# Salt expansion and inferred etch depth: limits and scaling

## Volume balance on a flat film

A silicon nitride film is converted from its surface into solid ammonium fluorosilicate, $(\mathrm{NH_4})_2\mathrm{SiF_6}$. The film is thicker than the converted depth, its lateral area $A$ stays fixed, and the salt stays in place until the thickness is read. Let

- $x$ be the thickness of film consumed,
- $s$ the thickness of the salt layer,
- $h=s-x$ the displacement of the outer surface, positive for a rise,
- $q$ the number of salt formula units left per formula unit of film,
- $M_s,\rho_s$ and $M_f,\rho_f$ the molar masses and pore-free densities of salt and film,
- $\phi$ the pore fraction of the salt layer.

The consumed film contains $\rho_f A x/M_f$ moles. The salt solid therefore occupies $q(\rho_f A x/M_f)(M_s/\rho_s)$, which fills the fraction $1-\phi$ of the layer volume $As$. Hence

$$
s=\alpha x,\qquad \alpha=\frac{\alpha_d}{1-\phi},\qquad \alpha_d=qv,\qquad v=\frac{M_s/\rho_s}{M_f/\rho_f},
$$

where $\alpha_d$ is the expansion ratio of dense salt. The buried interface recedes by $x$ while the layer has thickness $\alpha x$, so

$$
h=(\alpha-1)x,\qquad x=\frac{h}{\alpha-1}=\frac{s}{\alpha}.
$$

A reading of the rise and a reading of the salt thickness thus need different divisors.

## Dimensional analysis

Let the surface also have a radius of curvature $R$. The nine quantities $h,x,R,M_s,M_f,\rho_s,\rho_f,q,\phi$ involve three independent dimensions: length, mass and amount of substance. Six dimensionless groups follow, and one choice is

$$
\frac hx,\quad \frac xR,\quad \frac{M_s}{M_f},\quad \frac{\rho_s}{\rho_f},\quad q,\quad \phi .
$$

The volume balance merges the last four into $\alpha$. For a given shape of surface,

$$
\frac hx=F\!\left(\alpha,\frac xR\right),\qquad F(\alpha,0)=\alpha-1 .
$$

Two consequences follow. On a flat surface no length scale enters, so $h$ is proportional to $x$ at every depth. On a curved surface, scaling $x$ and $R$ by a common factor scales $h$ by the same factor.

## Numbers for three salt units per Si₃N₄

With HF and NH₃ as reactants, and with silicon that is not bound in salt leaving as SiF₄, the element balance is

$$
\mathrm{Si_3N_4}+(12+2q)\,\mathrm{HF}+(2q-4)\,\mathrm{NH_3}\rightarrow q\,(\mathrm{NH_4})_2\mathrm{SiF_6}+(3-q)\,\mathrm{SiF_4}.
$$

Silicon conservation sets $0\le q\le3$. At $q=3$ all silicon is in the salt, and two NH₃ per formula unit must come from outside the film. At $q=2$ the film's own nitrogen suffices. Below $q=2$ the negative coefficient means that NH₃ is released.

The formula masses are 178.15 amu for the salt and 140.28 amu for the nitride; their ratio equals $M_s/M_f$. The model takes assumed densities $\rho_s=$ 2.0 g/cm³ and $\rho_f=$ 3.1 g/cm³. Then $v=$ 1.97, and dense salt with $q=3$ has

$$
\alpha_d=3v=\text{5.91},\qquad \alpha_d-1=\text{4.91} .
$$

A flat-surface rise of 20 nm corresponds to 4.08 nm of nitride consumed, beneath 24.1 nm of salt. Dividing the rise by $\alpha_d$ instead of $\alpha_d-1$ would give 3.39 nm.

For comparison, SiO₂ with all its silicon retained has $q=1$. With an assumed oxide density of 2.2 g/cm³ its dense-salt ratio is 3.26, and the same rise corresponds to 8.84 nm of oxide. In this model, equal rises on the two films do not mean equal etch depths.

## Small and large expansion ratio

The flat-surface result has three regimes in $\alpha$.

**Little salt, $\alpha\ll1$.** The outer surface recedes, $h<0$, and

$$
x=\frac{-h}{1-\alpha}=-h\,(1+\alpha+\alpha^2+\cdots).
$$

The leading term is etching without a residue. The first correction is the salt that covers part of the recession.

**Near balance, $\alpha\to1$.** Salt growth cancels the recession, and the rise carries no information on depth. Differentiation of $x=h/(\alpha-1)$ at fixed $h$ gives

$$
\frac{\delta x}{x}=-\frac{\alpha}{\alpha-1}\,\frac{\delta\alpha}{\alpha}.
$$

The amplification factor $\alpha/(\alpha-1)=1+1/(\alpha-1)$ diverges at balance. For a thickness reading, $x=s/\alpha$, the factor has magnitude 1.

**Much salt, $\alpha\gg1$.** Expansion in $1/\alpha$ gives

$$
x=\frac h\alpha\left(1+\frac1\alpha+\frac1{\alpha^2}+\cdots\right).
$$

Rise and salt thickness then agree to leading order. The first correction is the consumed thickness itself.

There are two crossovers. The displacement changes sign at $\alpha=1$, and the rise equals the consumed depth at $\alpha=2$. The nitride model lies above both, with an amplification factor of 1.20.

Since $h/x=\alpha-1$, each material parameter acts through its power in $\alpha$. The table gives the value at which $h=0$ when one quantity is varied and the others keep their dense, $q=3$ values.

| Varied quantity | Scaling of $\alpha$ | Value at $h=0$ | Model number |
|---|---|---|---|
| $q$ | $q$ | $1/v$ | 0.508 |
| $\rho_f$ | $\rho_f$ | $\rho_f/\alpha_d$ | 0.525 g/cm³ |
| $\rho_s$ | $1/\rho_s$ | $\alpha_d\rho_s$ | 11.8 g/cm³ |
| $M_s/M_f$ | $M_s/M_f$ | $\rho_s/(3\rho_f)$ | 0.215 |

For the quantities to which $\alpha$ is proportional, the small-value limit is $h/x=-1$ with a linear correction $+\alpha$. The large-value limit is $h/x=\alpha$ with the constant correction $-1$. For $\rho_s$ the two limits are interchanged. Silicon conservation stops the growth with $q$ at $q=3$.

The supply of ammonia moves $q$ within this range. If $a$ NH₃ molecules per film formula unit are taken up, with $0\le a\le2$, nitrogen conservation gives $q=2+a/2$ and

$$
\alpha_d=2v+\frac{av}{2}.
$$

At $a=0$ the ratio is 3.94, and the rise of 20 nm then means 6.81 nm of nitride. Use of $q=3$ in that case would understate the depth by a factor of 1.67.

## Small and large porosity

For nearly dense salt,

$$
\frac hx=(\alpha_d-1)+\alpha_d\phi+O(\phi^2).
$$

For nearly empty salt, put $\varepsilon=1-\phi$. Then

$$
x=\frac{h\varepsilon}{\alpha_d-\varepsilon}=\frac{h\varepsilon}{\alpha_d}\left(1+\frac{\varepsilon}{\alpha_d}+\cdots\right),
$$

so the depth inferred from a fixed rise vanishes linearly with the solid fraction.

The crossover can be placed where the pores add as much to the rise as dense salt supplies. The pore part is $\alpha-\alpha_d=\alpha_d\phi/(1-\phi)$. Setting it equal to $\alpha_d-1$ gives, for $\alpha_d>1$,

$$
\phi_\times=\frac{\alpha_d-1}{2\alpha_d-1}.
$$

For the nitride model $\phi_\times=$ 0.454. With an assumed pore fraction of 0.2, the expansion ratio becomes 7.38 and the depth inferred from the 20 nm rise falls from 4.08 nm to 3.13 nm.

## Curvature: holes and wires

Consider a long cylindrical hole of initial radius $R$ in nitride. Conversion moves the nitride wall outward to $R+x$, and the salt grows inward to radius $r=R-h$. The salt is uniform around the circumference and does not move along the axis. Area conservation in the cross-section requires

$$
(R+x)^2-r^2=\alpha\left[(R+x)^2-R^2\right],
$$

or

$$
\left(1-\frac hR\right)^2=1-(\alpha-1)\left(\frac{2x}{R}+\frac{x^2}{R^2}\right).
$$

A solid wire of radius $R$, converted from outside under the same conditions, obeys this equation with $R$ replaced by $-R$.

**Large radius.** Expansion of the square root to second order in $x/R$ gives

$$
h=(\alpha-1)x\left(1\pm\frac{\alpha x}{2R}+\cdots\right),
$$

with the upper sign for the hole. Let $x_0=h/(\alpha-1)$ be the flat-surface estimate. Inversion yields

$$
x=x_0\left(1\mp\frac{\alpha x_0}{2R}+\cdots\right).
$$

The flat formula overstates the depth in a hole and understates it on a wire. The first fractional correction is proportional to $\alpha x/R$. If a fractional correction $\delta$ is tolerated, the leading-order crossover radius is $R_\delta=\alpha x_0/(2\delta)$.

For dense salt, $R=$ 30 nm and a surface displacement of 10 nm, the results are:

| Shape | Full area balance, $x$ (nm) | First correction, $x$ (nm) |
|---|---|---|
| Hole | 1.65 | 1.63 |
| Flat | 2.04 | 2.04 |
| Wire | 2.48 | 2.45 |

With $\delta=$ 0.1, the crossover radius for this displacement is 60.2 nm.

The plot below shows the consumed depth $x$ from the full area balance against the surface displacement $h$, for a hole and a wire with $R=$ 30 nm and for a flat surface, all with dense salt at $\alpha_d=$ 5.91. The three curves start together and separate as $h$ grows, with the wire above the flat line and the hole below it. At the right edge $h=R$, where the hole is closed after only 2.92 nm of nitride has been consumed, while the flat law gives 6.12 nm.

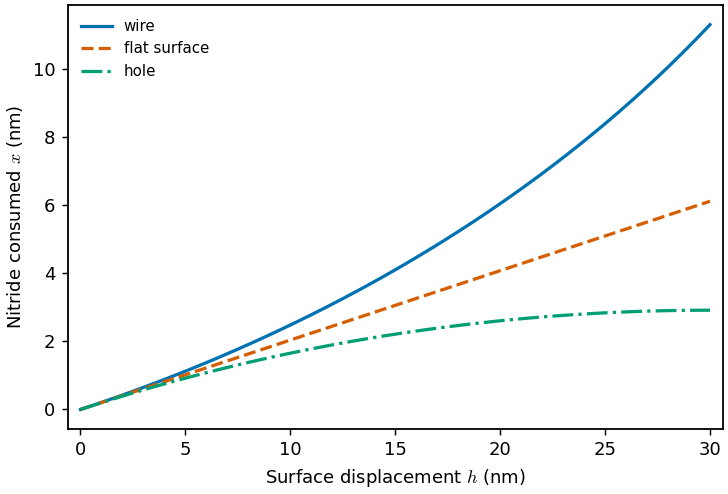

**Small radius: the hole closes.** For $\alpha>1$, setting $r=0$ gives the closure depth

$$
x_c=R\left(\sqrt{\frac{\alpha}{\alpha-1}}-1\right).
$$

Its limits are

$$
\frac{x_c}{R}=\frac1{2\alpha}+\frac3{8\alpha^2}+\cdots\quad(\alpha\gg1),\qquad
\frac{x_c}{R}=\frac1{\sqrt{\alpha-1}}-1+\cdots\quad(\alpha\to1^+).
$$

Close to closure, linearisation of $r^2$ about $x_c$ gives

$$
r\simeq\left[2R\sqrt{\alpha(\alpha-1)}\,(x_c-x)\right]^{1/2}.
$$

The open radius therefore vanishes as a square root, and its rate of change with depth diverges. A crossover to this regime can be defined by $r=R/2$, which occurs at

$$
x_{1/2}=R\left(\sqrt{1+\frac{3}{4(\alpha-1)}}-1\right).
$$

For the 30 nm hole, $x_{1/2}=$ 2.21 nm and $x_c=$ 2.92 nm. The first half of the radius is lost over a fraction 0.758 of the closure depth.

A slot of width $2R$ with two flat walls closes at $x=R/(\alpha-1)$, here 6.12 nm. Its closure depth exceeds that of the hole by the factor $1+\sqrt{\alpha/(\alpha-1)}$, which tends to 2 for large $\alpha$.

**Small radius: the wire is used up.** At $x=R$ no nitride remains and the salt radius is $\sqrt\alpha\,R$. With a small core of radius $c=R-x$ left,

$$
h=(\sqrt\alpha-1)R-\frac{(\alpha-1)c^2}{2\sqrt\alpha\,R}+\cdots .
$$

The missing linear term makes the rise insensitive to the last part of the core. For $\alpha>1$, the flat law $h=(\alpha-1)x$ meets the final value $(\sqrt\alpha-1)R$ at

$$
x_\times=\frac{R}{\sqrt\alpha+1},
$$

which is 8.75 nm for the 30 nm wire.

## Two readings on a flat surface

Let the salt be removed without further loss of nitride. The surface then lies a depth $x$ below its original level. The rise before removal and this depth together give

$$
\alpha=1+\frac hx
$$

without any density or stoichiometric number. Since $\alpha=qv/(1-\phi)$, the two readings fix $q/(1-\phi)$ for known $v$, but not $q$ and $\phi$ separately. The condition $q\le3$ still yields a bound:

$$
\phi=1-\frac{qv}{\alpha}\ge1-\frac{3v}{\alpha}.
$$

For a rise of 20 nm and a final depth of 3.5 nm, $\alpha=$ 6.71. With the assumed densities, the pore fraction is at least 0.120, and it equals this value when all three silicon atoms per formula unit remain in the salt.